\section*{Current spreading below periodic stripe contacts}

\subsection*{1. Problem and result}

A model vertical fin transistor feeds current from its fin bases into a homogeneous drift layer. Treat the fin bases as equipotential stripes and the trench floors between them as insulating.

Conventions:
\begin{itemize}
\item $x$ runs across the stripes, $z$ downward from the plane of the fin bases at $z=0$. Nothing depends on the coordinate along the stripes.
\item The stripes have width $a$ and pitch $p$, with $0<a<p$. One stripe is centred at $x=0$, and the unit cell is $|x|<p/2$.
\item The axes $x$ and $z$ are principal axes of the resistivity tensor, with constant resistivities $\rho_x$ and $\rho_z$.
\item $\bar J$ is the downward current density averaged over a full pitch. A specific resistance is a voltage divided by $\bar J$.
\end{itemize}

Abbreviate
\begin{equation}
s=\sin\frac{\pi a}{2p},\qquad \bar\rho=\sqrt{\rho_x\rho_z},\qquad \gamma=\sqrt{\rho_z/\rho_x}.
\end{equation}
Then $\bar\rho\gamma=\rho_z$. Ohm's law and current conservation give
\begin{equation}
J_x=-\frac{1}{\rho_x}\frac{\partial\varphi}{\partial x},\qquad
J_z=-\frac{1}{\rho_z}\frac{\partial\varphi}{\partial z},\qquad
\frac{1}{\rho_x}\frac{\partial^2\varphi}{\partial x^2}+\frac{1}{\rho_z}\frac{\partial^2\varphi}{\partial z^2}=0 .
\end{equation}
First let the layer be infinitely deep. The potential has period $p$ in $x$ and obeys
\begin{equation}
\varphi=V_c\ \ (z=0,\ |x|<a/2),\qquad J_z=0\ \ (z=0,\ a/2<|x|<p/2),
\end{equation}
\begin{equation}
\varphi+\rho_z\bar J z\to 0\qquad (z\to\infty).
\end{equation}
The last condition fixes the zero of potential. The voltage from a stripe to a large depth $z$ is then $V_c+\rho_z\bar J z$. Its second term is the uniform vertical drop, so the added specific resistance is $R_{\rm sp}=V_c/\bar J$. The result to be derived is
\begin{equation}
\boxed{\,R_{\rm sp}=\frac{p}{\pi}\sqrt{\rho_x\rho_z}\;\ln\frac{1}{\sin(\pi a/2p)}\,}
\end{equation}

\textbf{Uniqueness.} Let $\psi$ be the difference of two solutions with the same $\bar J$ and with finite dissipation in any finite part of the layer. It is a constant $c$ on the stripe, carries no net current, and vanishes at large depth. Multiply its conservation law by $\psi$ and integrate over the cell. The side terms cancel by periodicity, the deep term vanishes, and
\begin{equation}
\int\!\!\int\left[\frac{1}{\rho_x}\left(\frac{\partial\psi}{\partial x}\right)^2+\frac{1}{\rho_z}\left(\frac{\partial\psi}{\partial z}\right)^2\right]dx\,dz
=c\int_{-a/2}^{a/2}J_z[\psi]\,dx=0 .
\end{equation}
Hence $\psi$ is constant, and its deep limit makes it zero. A potential that meets all conditions is therefore the solution, however it was found.

\subsection*{2. First derivation: conformal map}

\textbf{Scaling.} Put $Z=\gamma z$. Since $\gamma^2/\rho_z=1/\rho_x$, the conservation law becomes Laplace's equation in $(x,Z)$. The stripe width and the pitch are unchanged.

\textbf{Map.} Let $\zeta=x+iZ$ and define $w=u+iv$ by
\begin{equation}
\sin\frac{\pi\zeta}{p}=s\,\sin\frac{\pi w}{p}.
\end{equation}
The sine on the left maps the half-strip $|x|<p/2$, $Z>0$ one-to-one onto the upper half-plane. Division by $s$ maps that half-plane onto itself. The inverse sine then maps it onto the half-strip $|u|<p/2$, $v>0$. The boundaries correspond as follows.
\begin{itemize}
\item On the stripe, $\sin(\pi x/p)$ lies between $-s$ and $s$. Hence $\sin(\pi w/p)$ lies between $-1$ and $1$, and $v=0$.
\item On the insulating gaps and on the cell sides $x=\pm p/2$, $\sin(\pi w/p)$ is real with modulus above 1. Hence $u=\pm p/2$ is constant there. By the Cauchy--Riemann equations the normal derivative of $v$ vanishes.
\end{itemize}
The function $v$ is even in $x$ and has zero normal derivative on the cell sides, so it continues smoothly with period $p$. Therefore
\begin{equation}
\varphi=V_c-Cv
\end{equation}
satisfies Laplace's equation and both surface conditions. Near a stripe edge $|dw/d\zeta|$ grows as the inverse square root of the distance. Its square is integrable over the area, so the dissipation there is finite.

\textbf{Large depth.} Write the sines as exponentials:
\begin{equation}
e^{-i\pi\zeta/p}\left(1-e^{2\pi i\zeta/p}\right)=s\,e^{-i\pi w/p}\left(1-e^{2\pi i w/p}\right).
\end{equation}
Both brackets tend to 1 as $Z\to\infty$. Taking logarithms gives
\begin{equation}
w-\zeta\to\frac{p}{i\pi}\ln s=i\,\frac{p}{\pi}\ln\frac1s,
\qquad
v\to Z+\frac{p}{\pi}\ln\frac1s .
\end{equation}

\textbf{Current.} The deep current density is
\begin{equation}
\bar J=-\frac{1}{\rho_z}\frac{\partial\varphi}{\partial z}=\frac{C\gamma}{\rho_z}=\frac{C}{\bar\rho},
\end{equation}
so $C=\bar\rho\bar J$. At large depth
\begin{equation}
V_c-\varphi\to\bar\rho\bar J\left[\gamma z+\frac p\pi\ln\frac1s\right]
=\bar J\left[\rho_z z+\frac p\pi\,\bar\rho\,\ln\frac1s\right].
\end{equation}
The deep condition gives $V_c-\varphi\to V_c+\rho_z\bar Jz$. Comparison yields $V_c=\bar J\,(p/\pi)\,\bar\rho\ln(1/s)$, which is the boxed result.

\subsection*{3. Second derivation: harmonics and an integral equation}

This route keeps the original coordinates and takes the current density entering at the surface, $j(x)=J_z(x,0)$, as the unknown.

\textbf{Harmonics.} Let $k_n=2\pi n/p$. For an even $j$, the potential with the required deep limit is
\begin{equation}
\varphi=-\rho_z\bar Jz+\sum_{n=1}^{\infty}A_n\cos(k_nx)\,e^{-\gamma k_nz}.
\end{equation}
Each term obeys the conservation law because $\gamma^2/\rho_z=1/\rho_x$. The $n$th harmonic of $J_z$ at the surface has amplitude $\gamma k_nA_n/\rho_z=k_nA_n/\bar\rho$. Equating it to the Fourier coefficient of $j$ gives
\begin{equation}
A_n=\frac{\bar\rho}{k_n}\,\frac2p\int_{-a/2}^{a/2}j(x')\cos(k_nx')\,dx'
=\frac{\bar\rho}{\pi n}\int_{-a/2}^{a/2}j(x')\cos(k_nx')\,dx'.
\end{equation}

\textbf{Kernel.} For $z>0$ the series converges uniformly in $x'$, so sum and integral may be exchanged. With $r=e^{-2\pi\gamma z/p}$,
\begin{equation}
\sum_{n=1}^{\infty}\frac{r^n\cos n\delta}{n}=-\ln\left|1-re^{i\delta}\right| .
\end{equation}
Since $|\sin\delta|\le|1-re^{i\delta}|\le2$, the kernel is bounded by an integrable function with logarithmic singularities. This permits the limit $z\to0$ under the integral for the density chosen below, at points inside the stripe:
\begin{equation}
\varphi(x,0)=\frac{\bar\rho}{\pi}\int_{-a/2}^{a/2}j(x')\,K(x,x')\,dx',\qquad
K=\sum_{n=1}^{\infty}\frac{\cos(k_nx)\cos(k_nx')}{n}.
\end{equation}
Split the product of cosines into a sum and use $2\sin\frac{\alpha+\beta}2\sin\frac{\alpha-\beta}2=\cos\beta-\cos\alpha$. The result is
\begin{equation}
\sum_{n=1}^{\infty}\frac{\cos n\alpha\,\cos n\beta}{n}=-\frac12\ln\bigl|2(\cos\beta-\cos\alpha)\bigr| .
\end{equation}

\textbf{Substitution.} On the stripe set $\sin(\pi x/p)=s\sin\theta$ and $\sin(\pi x'/p)=s\sin\theta'$, with both angles between $-\pi/2$ and $\pi/2$. Then
\begin{equation}
\cos\frac{2\pi x'}p-\cos\frac{2\pi x}p
=2s^2\left(\sin^2\theta-\sin^2\theta'\right)
=s^2\left(\cos2\theta'-\cos2\theta\right).
\end{equation}
The factor $s^2$ leaves the logarithm as a constant. The remaining logarithm has the same form as before, so the sum formula can be read backwards:
\begin{equation}
K=\ln\frac1s+\sum_{n=1}^{\infty}\frac{\cos2n\theta\,\cos2n\theta'}{n}.
\end{equation}

\textbf{Solution.} Choose equal current in equal intervals of $\theta'$:
\begin{equation}
j(x')\,dx'=\frac{\bar Jp}{\pi}\,d\theta',\qquad
j(x)=\bar J\,\frac{\cos(\pi x/p)}{\sqrt{s^2-\sin^2(\pi x/p)}} .
\end{equation}
The angular interval has length $\pi$, so the total is $\bar Jp$, as required. In the gaps $j=0$. The sum in $K$ has square-summable coefficients and may be integrated term by term over $\theta'$. Each integral of $\cos2n\theta'$ vanishes. What remains is
\begin{equation}
\varphi(x,0)=\frac{\bar\rho}{\pi}\,\bar Jp\,\ln\frac1s ,
\end{equation}
which does not depend on $x$: the stripe is an equipotential. The added potential $\varphi+\rho_z\bar Jz$ has zero mean over the cell. Its dissipation per cell and unit stripe length is therefore $\int\varphi(x,0)\,j\,dx=V_c\bar Jp$, which is finite. Uniqueness applies, and $V_c/\bar J$ is again the boxed result.

\subsection*{4. What each route assumes}

\textbf{Both routes} assume:
\begin{itemize}
\item linear, local conduction with constant $\rho_x$ and $\rho_z$ along principal axes;
\item steady current without sources inside the layer;
\item long, identical, periodic stripes, each an equipotential, with insulating gaps in the same plane;
\item infinite depth.
\end{itemize}

\textbf{The conformal route} uses a single scaling of depth, which the constant resistivities permit, to turn the whole layer into a Laplace problem. It also needs a map that sends the stripe to one straight edge and all current-free boundaries to the two others. It delivers the potential at every depth.

\textbf{The harmonic route} uses the layer through one property, the surface response $A_n=\bar\rho j_n/k_n$, where $j_n$ is the $n$th cosine amplitude of $j$. Its closing step needs this response to be proportional to $1/n$, since that produces the logarithmic kernel. It also assumes an even $j$ with an integrable edge singularity, which the solution confirms. It needs neither a scaling of coordinates nor an analytic function.

\subsection*{5. Finite thickness}

Let an equipotential back contact lie at depth $t$, and let $R(t)$ be the specific resistance from stripe to back contact. Put $A=\pi\gamma t/p$, $X=\pi x/p$ and $V=\pi v/p$, with $v$ from Section 2 taken at depth $t$. Separate the map into real and imaginary parts and eliminate $u$:
\begin{equation}
\sin^2\!X\,\frac{\cosh^2\!A}{\cosh^2V}+\cos^2\!X\,\frac{\sinh^2\!A}{\sinh^2V}=s^2 .
\end{equation}
The left side falls with $V$ and equals $1>s^2$ at $V=A$, so $V>A$. The first fraction is then the larger one, and $s^2$ lies between the two:
\begin{equation}
\sinh V\ge\frac{\sinh A}{s},\qquad \cosh V\le\frac{\cosh A}{s}.
\end{equation}
Because $\sinh V<e^V/2<\cosh V$, these give
\begin{equation}
\ln\left(1-e^{-2A}\right)<V-A-\ln\frac1s<\ln\left(1+e^{-2A}\right).
\end{equation}

Let $v_-$ and $v_+$ be the least and greatest values of $v$ at depth $t$. Compare $v$ with the finite-layer solution that is zero on the stripe and $v_-$ on the back contact. By the maximum principle this solution nowhere exceeds $v$, so it draws no more current through the stripe. Hence $R(t)\ge\bar\rho v_-$. The same argument with $v_+$ gives $R(t)\le\bar\rho v_+$. Since $\ln(1+y)<-\ln(1-y)$ for $0<y<1$,
\begin{equation}
\left|R(t)-\rho_zt-R_{\rm sp}\right|<-\frac p\pi\,\bar\rho\,\ln\left(1-e^{-2\pi\gamma t/p}\right).
\end{equation}
The bound vanishes as $t\to\infty$. A layer is thick in the sense of the result when $2\pi\gamma t/p$ is large.

\subsection*{6. Numbers for the model fin transistor}

Take stripes of width 400 nm at a pitch of 2000 nm on a layer 10000 nm thick. The assumed resistivities are 8 $\Omega$\,cm across the stripes and 5 $\Omega$\,cm downward. All figures below belong to this model.

\begin{itemize}
\item Uniform term: $\rho_zt=$ 5 m$\Omega$\,cm$^2$.
\item Spreading term: $R_{\rm sp}=$ 0.473 m$\Omega$\,cm$^2$, or 9.46 percent of the uniform term.
\item Equivalent extra thickness: $R_{\rm sp}/\rho_z=$ 946 nm.
\item Bound on the finite-thickness error, as a fraction of $R_{\rm sp}$: 1.4 × 10⁻¹¹.
\end{itemize}

With the pitch and resistivities held fixed, the stripe width changes the spreading term as follows.

\begin{center}
\begin{tabular}{ccc}
$a/p$ & $\ln(1/s)$ & $R_{\rm sp}$ (m$\Omega$\,cm$^2$)\\ \hline
0.1 & 1.86 & 0.747\\
0.2 & 1.17 & 0.473\\
0.5 & 0.347 & 0.140
\end{tabular}
\end{center}

Three consequences follow from the formula.
\begin{itemize}
\item At fixed $a/p$, $R_{\rm sp}$ is proportional to the pitch.
\item A fourfold $\rho_x$ doubles $R_{\rm sp}$ and leaves $\rho_zt$ unchanged.
\item For $a/p\to0$, $\sin(\pi a/2p)$ approaches $\pi a/2p$, and the logarithm approaches $\ln(2p/\pi a)$.
\end{itemize}

The spreading term $R_{\rm sp}$ is plotted against $a/p$, with the pitch held at 2000 nm and the resistivities at 8 $\Omega$\,cm across the stripes and 5 $\Omega$\,cm downward. The full result falls steadily and vanishes when the stripes fill the pitch. The narrow-stripe limit, with $\ln(2p/\pi a)$ for the logarithm, merges with it at small $a/p$ but drops below it for wider stripes and finally turns negative.

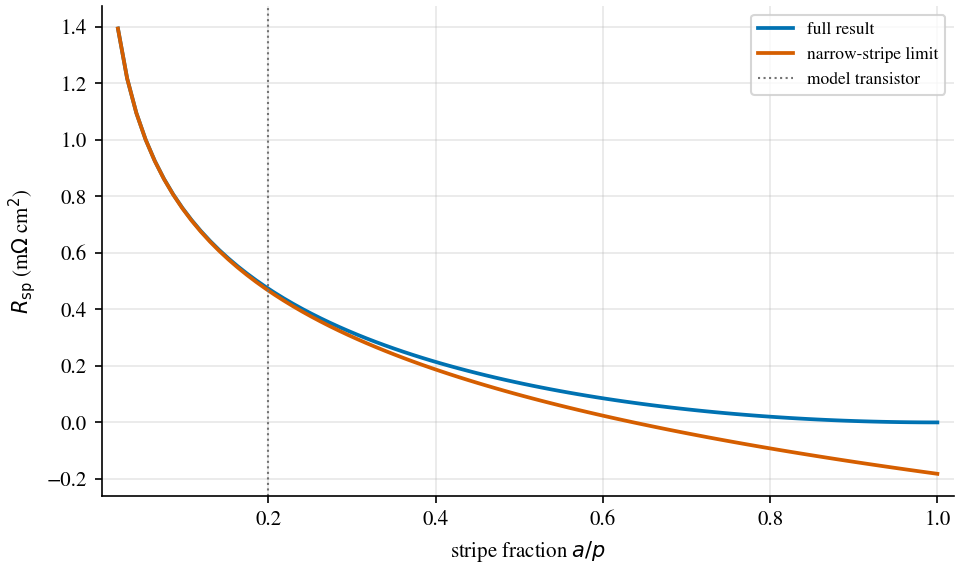

